# Spin zero sound and the paramagnon peak: counting the mass enhancement twice

In Landau's theory of a Fermi liquid, two separate factors enhance the spin susceptibility of a metal: the effective mass of its quasiparticles and the exchange interaction between them. **The calculation in Section 2 is wrong**, because it counts the first factor twice. It puts the absorption peak of a nearly ferromagnetic model metal at too high a frequency, and for a second model metal it predicts a propagating mode that does not exist. Sections 3 and 4 expose the slip, Section 5 derives the correct response, and Section 6 gives the size of the error.

## 1. Model and conventions

The system is a model contact metal, thick enough to be treated as bulk. The premises are these.

- The electrons form an isotropic, three-dimensional, paramagnetic Fermi liquid of density $n$, with Fermi wave number $k_F=(3\pi^2n)^{1/3}$.
- Its quasiparticles have effective mass $m^*$ and Fermi velocity $v_F=\hbar k_F/m^*$. The mass enhancement is $r=m^*/m$, where $m$ is the free-electron mass.
- Each quasiparticle carries a magnetic moment of one Bohr magneton $\mu_B$. The label $\sigma=+1$ means a moment along the field and $\sigma=-1$ a moment against it. Orbital, spin–orbit and dipolar effects are left out.
- There is no static field. A weak probe $B\,e^{i(\mathbf q\cdot\mathbf r-\omega t)}$ acts, with $q\ll k_F$ and $\hbar\omega\ll\hbar v_Fk_F$, and the response is taken to first order in $B$.
- The response is evaluated at zero temperature and without collisions.
- The spin-dependent interaction is a constant $f^a$, independent of the directions of motion. A spin density $\rho_s=n_+-n_-$ shifts the energy of a quasiparticle by $\sigma f^a\rho_s$.

Units are SI. The spin susceptibility is the pure number $\chi_s(q,\omega)=\mu_0M/B$, with magnetization $M=\mu_B\rho_s$. Its imaginary part is positive for absorption at $\omega>0$. The symbol $\chi_s(0)$ denotes the static value, with $\omega\to0$ taken before $q\to0$.

The density of states at the Fermi level, per volume and for both spins together, is

$$N^*=\frac{m^*k_F}{\pi^2\hbar^2}=rN_0,\qquad N_0=\frac{mk_F}{\pi^2\hbar^2}. \tag{1}$$

There are therefore two Pauli susceptibilities, one for each mass:

$$\chi_0=\mu_0\mu_B^2N_0,\qquad \chi_P=\mu_0\mu_B^2N^*=r\chi_0. \tag{2}$$

The heat capacity per volume at low temperature is $\gamma T$, with the Sommerfeld coefficient

$$\gamma=\frac{\pi^2}{3}k_B^2N^*. \tag{3}$$

The Landau parameter of the spin channel is $F_0^a=N^*f^a$, written $F$ from here on. A negative $F$ favours parallel moments. We also define

$$\Delta=1+F,\qquad s=\frac{\omega}{qv_F},$$

so that $s$ is the phase velocity of the probe in units of the Fermi velocity.

*Spin zero sound* is an undamped wave of spin density, that is, a pole of $\chi_s$ at real $s>1$. The *paramagnon peak* is the maximum of $\operatorname{Im}\chi_s$ at small $s$ that appears when $F$ is near $-1$.

### The exercise

Two samples of the model metal, A and B, share an assumed density of 5.0 × 10²² cm⁻³. Both have the made-up reading $\gamma$ = 180 J m⁻³ K⁻². Their made-up static spin susceptibilities are 6.0 × 10⁻⁴ for A and 6.0 × 10⁻⁵ for B. All results below belong to this model and to no real compound.

The aim is to find $F$ for each sample and to predict its spin spectrum at $q$ = 0.2 nm⁻¹. Equations (1) to (3) give the common starting values.

| Quantity | Value |
|---|---|
| Fermi wave number $k_F$ | 11.4 nm⁻¹ |
| Ratio $q/k_F$ | 0.0175 |
| Sommerfeld coefficient $\gamma_0$ for mass $m$ | 59.3 J m⁻³ K⁻² |
| Mass enhancement $r=\gamma/\gamma_0$ | 3.03 |
| Pauli value $\chi_0$ for mass $m$ | 1.02 × 10⁻⁵ |
| Pauli value $\chi_P$ for mass $m^*$ | 3.10 × 10⁻⁵ |
| Fermi velocity $v_F$ | 4.35 × 10⁵ m/s |
| Energy scale $\hbar qv_F$ | 57.2 meV |

## 2. The wrong attempt

**This section contains the slip, and its conclusions are false.** The subscript $w$ marks the wrong results.

**Step 1.** Write the Stoner factor, the enhancement of the static susceptibility, with both the mass and the interaction in it:

$$S=\frac{r}{1+F}. \tag{A1}$$

**Step 2.** Multiply the Pauli susceptibility of the quasiparticles, obtained from the heat capacity, by the Stoner factor:

$$\chi_s(0)=S\chi_P=\frac{r\chi_P}{1+F}. \tag{A2}$$

**Step 3.** Solve for the Landau parameter:

$$F_w=\frac{r\chi_P}{\chi_s(0)}-1. \tag{A3}$$

This gives $F_w$ = −0.843 for sample A and $F_w$ = 0.569 for sample B.

**Step 4.** Take the frequency dependence $g/(1+Fg)$ from the kinetic equation, and scale it to agree with (A2) at zero frequency:

$$\chi_w=r\chi_P\,\frac{g(s)}{1+F_w\,g(s)},\qquad g(s)=1-\frac s2\ln\frac{s+1}{s-1}. \tag{A4}$$

The function $g$, for which $g(0)=1$, is derived in Section 5.

**Step 5.** For sample A, $F_w$ is negative. The small-$s$ form of (A4) has its absorption maximum at

$$\omega_w=\frac2\pi\,qv_F\,\frac{1+F_w}{|F_w|}. \tag{A5}$$

For sample B, $F_w$ is positive, and the denominator of (A4) vanishes at $s$ = 1.0085.

**Wrong answer.** Sample A has a paramagnon peak at 6.78 meV. Sample B carries undamped spin zero sound at 57.7 meV.

## 3. The symptom

The attempt reproduces both static readings, but that agreement tests nothing, since $F_w$ was chosen to produce it. A test needs a case whose answer is known independently.

Take electrons in a parabolic band of mass $m^*$ with no interaction at all, so that $F=0$. A static field lowers the energy of one spin direction by $\mu_BB$ and raises the other by the same amount. Each direction has the density of states $N^*/2$. One population therefore gains $N^*\mu_BB/2$ electrons per volume and the other loses as many. Hence

$$\rho_s=N^*\mu_BB,\qquad \chi_s(0)=\chi_P\quad\text{for }F=0. \tag{4}$$

Now form the Wilson ratio, which compares the magnetic reading with the thermal one:

$$R_W=\frac{\chi_s(0)}{\chi_P}=\frac{\pi^2k_B^2}{3\mu_0\mu_B^2}\,\frac{\chi_s(0)}{\gamma}. \tag{5}$$

By (4), the gas without interaction has $R_W=1$ whatever its mass, because the same density of states enters both readings. Equation (A2) gives $R_W=r$ for this gas. **The mass survives in a ratio from which it must cancel.**

The contradiction carries over to the dynamics. Feed the reading $\chi_s(0)=\chi_P$ of this gas into (A3). The result is $F_w=r-1$, which is 2.03 for the model's mass, although the true interaction is zero. Equation (A4) then has a pole at $s$ = 1.17.

Free particles cannot support that mode. A group of them moving at an angle $\theta$ to $\mathbf q$ carries a density ripple past a fixed point at the frequency $qv_F\cos\theta$, so that $|s|\le1$. The attempt has produced a collective wave faster than every particle, in a gas that has no force to transmit it.

## 4. The faulty line

The faulty line is **(A2)**. To see why, derive the static susceptibility from the energy.

Creating a spin density $\rho_s$ moves $\rho_s/2$ quasiparticles per volume from one spin direction to the other. One Fermi level rises by $\rho_s/N^*$ and the other falls by the same amount. The mean energy cost per transferred quasiparticle is $\rho_s/N^*$, so the kinetic cost per volume is $\rho_s^2/2N^*$. The interaction adds $f^a\rho_s^2/2$, and the field adds $-\mu_BB\rho_s$. The total is

$$E(\rho_s)=\frac{1+F}{2N^*}\,\rho_s^2-\mu_BB\rho_s. \tag{6}$$

The unpolarized state is a strict minimum of this energy at $B=0$ when $F>-1$, which we take as a premise. The point $F=-1$ is the ferromagnetic instability, and $\Delta$ measures the distance from it. Minimizing (6) gives $\rho_s=N^*\mu_BB/(1+F)$, and so

$$\chi_s(0)=\frac{1}{1+F}\,\chi_P=\frac{r}{1+F}\,\chi_0. \tag{7}$$

Equation (7) shows that each enhancement factor belongs to its own reference value.

| Reference value | Mass it contains | Matching factor |
|---|---|---|
| $\chi_0$ | $m$ | $S=r/(1+F)$ |
| $\chi_P$ | $m^*$ | $R_W=1/(1+F)$ |

Line (A1) is correct as the ratio $\chi_s(0)/\chi_0$. Line (A2) pairs that factor with the reference value from the other row:

$$S\chi_P=\frac{r^2\chi_0}{1+F}.$$

One power of $r$ comes from the density of states in $\chi_P$, and the second is the same mass enhancement, counted again inside $S$. Lines (A3) to (A5) inherit the extra factor. The mended form of (A3) is

$$F=\frac{\chi_P}{\chi_s(0)}-1=\frac1{R_W}-1. \tag{8}$$

## 5. The mended derivation

### From the kinetic equation to the susceptibility

Let $n_\sigma(\mathbf p,\mathbf r,t)$ be the occupation of the state with momentum $\mathbf p$, and $\varepsilon_\sigma$ its energy. Landau's kinetic equation is the collisionless Boltzmann equation with an energy that depends on the occupations:

$$\frac{\partial n_\sigma}{\partial t}+\nabla_{\mathbf p}\varepsilon_\sigma\cdot\nabla_{\mathbf r}n_\sigma-\nabla_{\mathbf r}\varepsilon_\sigma\cdot\nabla_{\mathbf p}n_\sigma=0. \tag{9}$$

With $u=\cos\theta$ and the equilibrium occupation $n^0(\varepsilon)$, write the disturbance as

$$\delta n_\sigma=\sigma\left(-\frac{\partial n^0}{\partial\varepsilon}\right)\nu(u)\,e^{i(\mathbf q\cdot\mathbf r-\omega t)}.$$

The amplitude $\nu(u)$ is the shift of the local Fermi energy for the direction $u$. The two spin populations shift oppositely, so the disturbance carries no charge and creates no electric field. The equation of a neutral liquid therefore applies to the spin motion of the charged electrons. The spin-independent part of the interaction drops out through the same cancellation.

Denote the average over directions by $\langle\cdots\rangle=\tfrac12\int_{-1}^{1}\cdots\,du$. The spin density is $\rho_s=N^*\langle\nu\rangle$, and the quasiparticle energy shifts by $\sigma U$, where

$$U=F\langle\nu\rangle-\mu_BB. \tag{10}$$

To first order, (9) becomes $-\omega\nu+qv_Fu\,(\nu+U)=0$. Dividing by $qv_F$ and solving for $\nu$ gives

$$\nu(u)=\frac{u}{s-u}\,U. \tag{11}$$

The probe is switched on slowly from the distant past, which gives $s$ an infinitesimal positive imaginary part. The average of (11) is then $\langle\nu\rangle=-g(s)U$, with

$$g(s)=\frac12\int_{-1}^{1}\frac{u\,du}{u-s-i0}. \tag{12}$$

Inserting (10) yields $\langle\nu\rangle(1+Fg)=g\,\mu_BB$. Since $M=\mu_BN^*\langle\nu\rangle$,

$$\boxed{\chi_s(q,\omega)=\chi_P\,\frac{g(s)}{1+F\,g(s)}} \tag{13}$$

The mass enters through $N^*$, which is contained in $\chi_P$ and $F$, and through $v_F$, which is contained in $s$. No further factor $r$ appears. At $s=0$, (12) gives $g=1$, and (13) reduces to the result (7) of the energy argument. With $F=0$ as well, it passes the test (4).

### The function $g$

To do the integral in (12), write $u/(u-s)=1+s/(u-s)$. For $s>1$ the integrand has no singularity, and

$$g(s)=1-\frac s2\ln\frac{s+1}{s-1}=-\sum_{k=1}^{\infty}\frac{1}{(2k+1)\,s^{2k}}. \tag{14}$$

For $0\le s<1$ the pole at $u=s$ lies inside the range and contributes an imaginary part:

$$g(s)=1-s\operatorname{artanh}s+\frac{i\pi s}{2}. \tag{15}$$

This imaginary part is Landau damping. It comes from the quasiparticles whose velocity along $\mathbf q$ equals the phase velocity of the probe.

### Spin zero sound needs $F>0$

A free oscillation requires a nonzero $\langle\nu\rangle$ at $B=0$, which means $1+Fg(s)=0$. For $0<s<1$ and $F\neq0$, the imaginary part in (15) rules out a real root. For $s>1$ the condition reads

$$\frac s2\ln\frac{s+1}{s-1}-1=\frac1F. \tag{16}$$

By the series in (14), the left side is positive and decreases monotonically. It diverges as $s\to1$ and tends to zero as $s\to\infty$. Equation (16) thus has one root $s_0>1$ for each $F>0$, and no root for $F<0$.

For positive $F$ the liquid carries an undamped spin wave with $\omega=s_0qv_F$. A liquid near the ferromagnetic instability has negative $F$ and carries no such wave.

### The paramagnon peak for $F$ near $-1$

For $-1<F<0$ the absorption lies in the range $0<s<1$. Multiply the numerator and denominator of (13) by the complex conjugate of $1+Fg$. The term $F|g|^2$ in the numerator is real, so $\operatorname{Im}\chi_s=\chi_P\operatorname{Im}g/|1+Fg|^2$. With (15),

$$\operatorname{Im}\chi_s=\chi_P\,\frac{\pi s/2}{\left(\Delta+|F|\,s\operatorname{artanh}s\right)^2+(\pi sF/2)^2}. \tag{17}$$

Now let $\Delta\ll1$ and consider $s$ of order $\Delta$. The term $|F|\,s\operatorname{artanh}s$ is of order $\Delta^2$, so it changes the first bracket by a relative amount of order $\Delta$. Dropping it leaves

$$\operatorname{Im}\chi_s\simeq\chi_P\,\frac{\pi s/2}{(1+F)^2+(\pi sF/2)^2}. \tag{18}$$

The derivative of (18) with respect to $s$ vanishes where the two terms of the denominator are equal, at $s=2\Delta/(\pi|F|)$. This value is of order $\Delta$, as the expansion required. The paramagnon peak therefore lies at

$$\boxed{\omega_p=\frac2\pi\,qv_F\,\frac{1+F}{|F|}} \tag{19}$$

In terms of $\omega_p$, the line shape (18) is

$$\operatorname{Im}\chi_s\simeq\frac{\chi_s(0)}{|F|}\,\frac{\omega/\omega_p}{1+(\omega/\omega_p)^2}. \tag{20}$$

Its height is $\chi_s(0)/(2|F|)$.

To the same order, the denominator of (13) is $\Delta+i\pi Fs/2$, which vanishes at $\omega=-i\omega_p$. A spin ripple of wave number $q$ therefore decays as $e^{-\omega_pt}$ without oscillating. The paramagnon is a relaxation with the time constant $1/\omega_p$.

### A check that the mass cancels

By (1) and (2), the product $\chi_Pv_F=\mu_0\mu_B^2k_F^2/(\pi^2\hbar)$ does not contain $m^*$. Substituting $1+F=\chi_P/\chi_s(0)$ in (19) gives

$$\omega_p=\frac{2\mu_0\mu_B^2k_F^2\,q}{\pi^3\hbar\,\chi_s(0)\,|F|}. \tag{21}$$

Near the instability $|F|\to1$, so the static susceptibility and the size of the Fermi surface fix the peak frequency, whatever the mass. The same substitution in (A5), using (A3), gives (21) with $F_w$ in place of $F$ and an extra factor $r$. That leftover factor is the symptom of Section 3 in its dynamical form.

## 6. The size of the error

If $F$ is known beforehand and inserted in (A4), the slip multiplies the whole response by $r$, here 3.03, and moves neither peak nor pole. If $F$ is extracted from the static reading, as in the exercise, the error passes into the frequencies. Comparing (A3) with (8) gives

$$1+F_w=r\,(1+F). \tag{22}$$

The attempt overstates the distance from the instability by the factor $r$.

### Sample A: a displaced peak

Sample A has $R_W$ = 19.3, and (8) gives $F$ = −0.948. As long as $r\Delta<1$, both $F$ and $F_w$ are negative, and (A5), (19) and (22) give

$$\frac{\omega_w}{\omega_p}=r\,\frac{1-\Delta}{1-r\Delta}. \tag{23}$$

For $r>1$ this ratio exceeds $r$, because the slip both enlarges $1+F$ and reduces $|F|$.

| Quantity for sample A | Mended | Wrong | Wrong / mended |
|---|---|---|---|
| Landau parameter | −0.948 | −0.843 | 0.889 |
| Distance from the instability | 0.0517 | 0.157 | 3.03 |
| Peak energy, small-$s$ form (meV) | 1.99 | 6.78 | 3.41 |
| Peak energy, full line shape (meV) | 1.94 | 6.28 | 3.23 |
| Relaxation time (ps) | 0.331 | 0.0971 | 0.293 |
| Peak height over $\chi_s(0)$, small-$s$ form | 0.527 | 0.593 | 1.12 |

The row for the full line shape comes from maximizing (17) numerically, once with $F$ and once with $F_w$. With the correct $F$, the small-$s$ formula (19) lies 2.3 percent above the maximum of (17). The slip moves that maximum by a factor of 3.23, so the discrepancy does not come from the expansion.

In the small-$s$ form, the peak height is off by 12 percent, much less than the peak position, because the fit ties it to the static reading. The initial slope of the absorption has no such protection. From (17), $\operatorname{Im}\chi_s\to\chi_s(0)\,\pi s/(2\Delta)$ as $s\to0$, so by (22) the attempt gives $1/r$ of the correct slope.

The absorption $\operatorname{Im}\chi_s/\chi_s(0)$ of sample A at $q$ = 0.2 nm⁻¹ is plotted against $\hbar\omega$, from the mended line shape (17) and from the wrong response (A4), both fitted to the same static reading. The two peaks have similar heights, but the wrong curve rises more slowly and has its maximum at 6.28 meV instead of 1.94 meV. The vertical lines mark the small-$s$ estimates (19) and (A5), each slightly above the energy of its maximum.

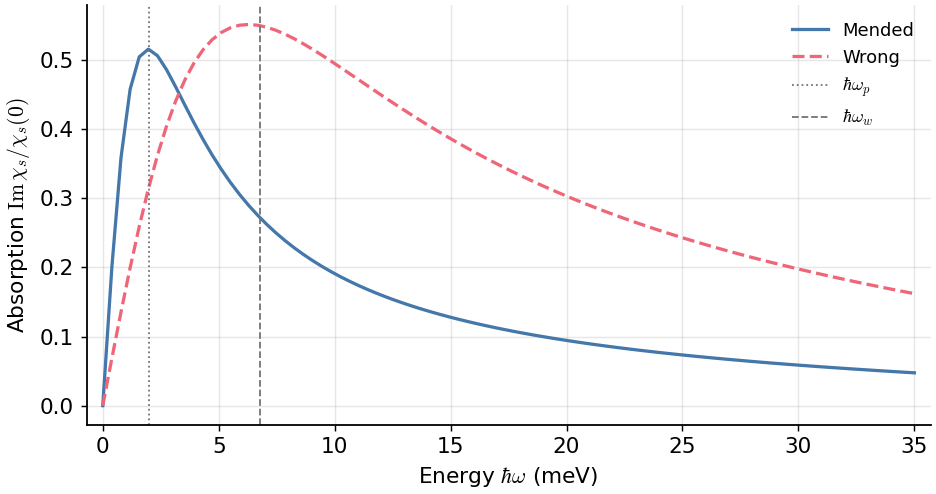

### Sample B: a mode that does not exist

Equation (A3) can be written $F_w=r/R_W-1$, while the true value is $F=1/R_W-1$. The attempt therefore gets the sign of the interaction wrong whenever

$$1<R_W<r. \tag{24}$$

Sample B has $R_W$ = 1.93 and lies in this interval. Its true Landau parameter is $F$ = −0.483, against the wrong value 0.569. With negative $F$, equation (16) has no root, and the undamped line predicted at 57.7 meV is absent.

The absorption of sample B lies entirely below $\hbar qv_F$ = 57.2 meV. Its distance from the instability is $\Delta$ = 0.517, which does not meet the premise $\Delta\ll1$ of (18), so its maximum is taken from the full expression (17). That maximum is a Landau-damped peak at $s$ = 0.442, an energy of 25.3 meV.